\textbf{Student:} Here are root-mean-square roughness values $W$ for a reaction-limited amorphous silicon film grown from a flat start. They are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{l|ccccc}
$t_i$ (s) & 100 & 200 & 400 & 800 & 1600\\
\hline
$W_i$ (nm) & 1.01 & 1.17 & 1.40 & 1.64 & 1.96
\end{tabular}
\end{center}

Each width has an independent relative standard error $s=2\%$, rounding included. You want the roughness exponent $\alpha$ and the dynamic exponent $z$. But a log-log slope is one number, and you have two unknowns.

\textbf{Lecturer:} The growth law supplies the second equation. Take as premises that reactant reaches every surface point equally and that the amorphous film has no preferred orientation. Each point then advances along its local normal at the same speed $v>0$. For a surface of height $h(\mathbf x,t)$, the vertical speed is
\begin{equation}
v\sqrt{1+|\nabla h|^2}=v+\frac v2|\nabla h|^2+O(|\nabla h|^4).
\end{equation}
Assume small slopes and drop the quartic term. Measure $h$ in a frame rising at $v$, and add local smoothing $\nu\nabla^2h$ and noise:
\begin{equation}
\partial_t h=\nu\nabla^2h+\frac v2|\nabla h|^2+\eta .
\end{equation}
This is the Kardar--Parisi--Zhang (KPZ) equation. The noise has zero mean and is Gaussian, with
\begin{equation}
\langle\eta(\mathbf x,t)\eta(\mathbf x',t')\rangle=2D\,\delta_a(\mathbf x-\mathbf x')\,\delta(t-t'),
\end{equation}
where $\delta_a$ is a delta function smeared over a short length $a$.

\textbf{Student:} Coarse-graining can change $\nu$ and $D$. Why should $v$ be spared?

\textbf{Lecturer:} Because of tilt invariance. Given a solution $h$ and a constant slope $\mathbf m$, define
\begin{equation}
h'(\mathbf x,t)=h(\mathbf x+v\mathbf m t,t)+\mathbf m\cdot\mathbf x+\frac v2|\mathbf m|^2t .
\end{equation}
The time derivative gains $v\,\mathbf m\cdot\nabla h+\frac v2|\mathbf m|^2$. Since $\nabla h'=\nabla h+\mathbf m$, the slope term gains exactly the same. So $h'$ solves the KPZ equation with noise $\eta(\mathbf x+v\mathbf mt,t)$.

\textbf{Student:} That is different noise.

\textbf{Lecturer:} It has the same statistics. The factor $\delta(t-t')$ sets the two times equal, so both points shift equally and their separation is unchanged. If $h$ starts flat, $h'$ describes growth on a plane of slope $\mathbf m$. Averaging gives its excess vertical speed over the flat film:
\begin{equation}
\Delta V=\frac v2|\mathbf m|^2 .
\end{equation}
Now rescale: $\mathbf x=b\tilde{\mathbf x}$, $t=b^z\tilde t$, $h=b^\alpha\tilde h$. Then $\Delta V=b^{\alpha-z}\Delta\tilde V$ and $\mathbf m=b^{\alpha-1}\tilde{\mathbf m}$, so
\begin{equation}
\Delta\tilde V=b^{\alpha+z-2}\,\frac v2|\tilde{\mathbf m}|^2 .
\end{equation}
The rough scaling phase is taken to mean that $\alpha>0$ and that the large-scale statistics, including this tilt response, keep their form under rescaling. With $v\neq0$, this requires
\begin{equation}
\alpha+z=2 .
\end{equation}

\textbf{Student:} And how does my slope enter?

\textbf{Lecturer:} For a sample of side $L$, scaling gives $W(L,t)=b^\alpha W(L/b,t/b^z)$. Assume the sample is large enough for $W$ not to depend on $L$. Choosing $b=(t/t_0)^{1/z}$ for a reference time $t_0$ gives $W\propto t^\beta$, with
\begin{equation}
\beta=\frac{\alpha}{z}=\frac{\alpha}{2-\alpha},\qquad
\alpha=\frac{2\beta}{1+\beta},\qquad z=\frac{2}{1+\beta}.
\end{equation}
Put $x_i=\ln(t_i/t_3)$. Your times double at each step, so $\sum_i x_i=0$. Equal relative errors give equal weights for $\ln W_i$, and least squares yields
\begin{equation}
\hat\beta=\frac{\sum_i x_i\ln(W_i/W_3)}{\sum_i x_i^2}=0.240.
\end{equation}
Hence $\hat\alpha=0.387$ and $\hat z=1.613$.

The least-squares step is a straight-line fit on logarithmic axes, drawn here through your five widths with slope $\hat\beta=0.240$ and a freely fitted prefactor. The points follow the line over the whole range of times, with no visible systematic bend, so a single power law describes them well.

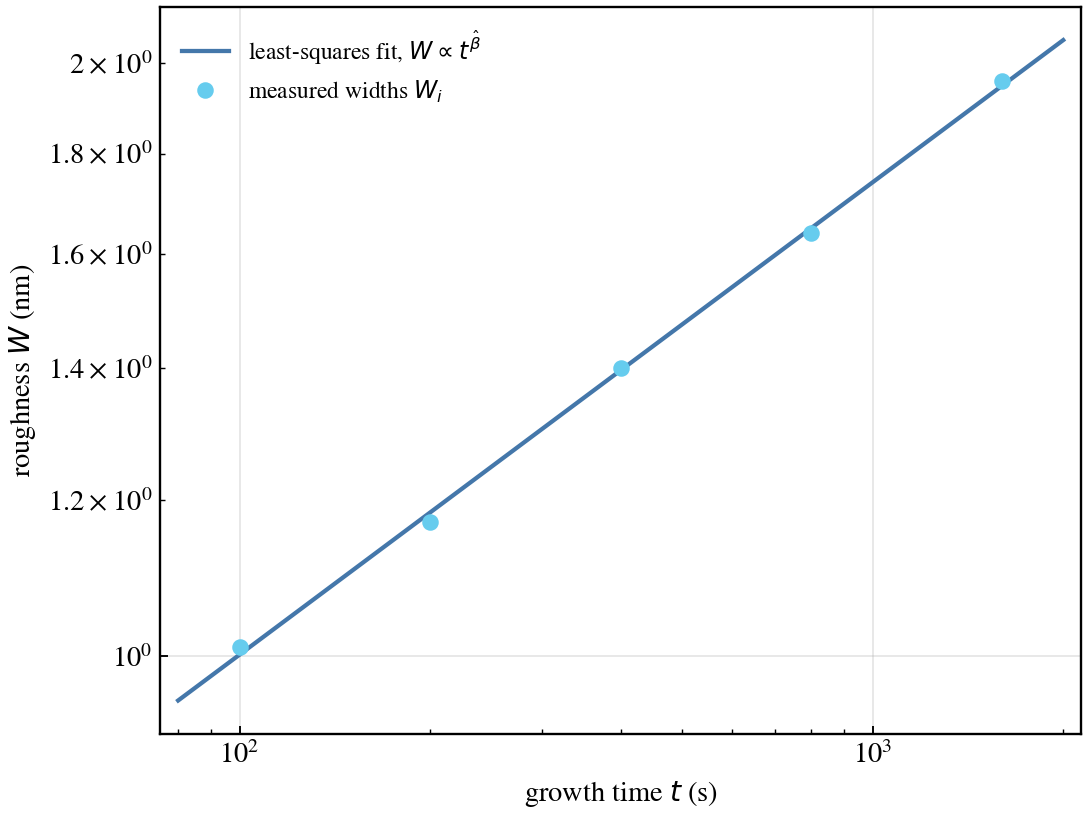

\textbf{Student:} What if my instrument multiplies every width by the same wrong factor $c$?

\textbf{Lecturer:} The numerator gains $\ln c\sum_i x_i=0$, so $\hat\beta$ does not move. Independent errors do move it. To first order,
\begin{equation}
\delta\hat\beta=\frac{\sum_i x_i\,\delta W_i/W_i}{\sum_i x_i^2},\qquad
\sigma_\beta=\frac{s}{\sqrt{\sum_i x_i^2}}=0.009.
\end{equation}
Differentiating the exponent formulas gives
\begin{equation}
\delta\hat\alpha=\frac{2\,\delta\hat\beta}{(1+\hat\beta)^2}=-\delta\hat z,
\qquad
\sigma_\alpha=\sigma_z=\frac{2\sigma_\beta}{(1+\hat\beta)^2}=0.012.
\end{equation}

\textbf{Student:} Then $\hat\alpha+\hat z$ has standard error $\sqrt2\,\sigma_\alpha$.

\textbf{Lecturer:} That would need independent errors. These are equal and opposite, so they cancel in the sum.

\textbf{Student:} So my data confirm $\alpha+z=2$ perfectly?

\textbf{Lecturer:} No. Any $\hat\beta$ inserted into these formulas returns a sum of 2, so this inference uses the identity and cannot test it. A test needs $\alpha$ or $z$ from a separate measurement. Under the stated premises, your widths give
\begin{equation}
\alpha=0.387\pm0.012,\qquad z=1.613\pm0.012,
\end{equation}
with fully anticorrelated errors.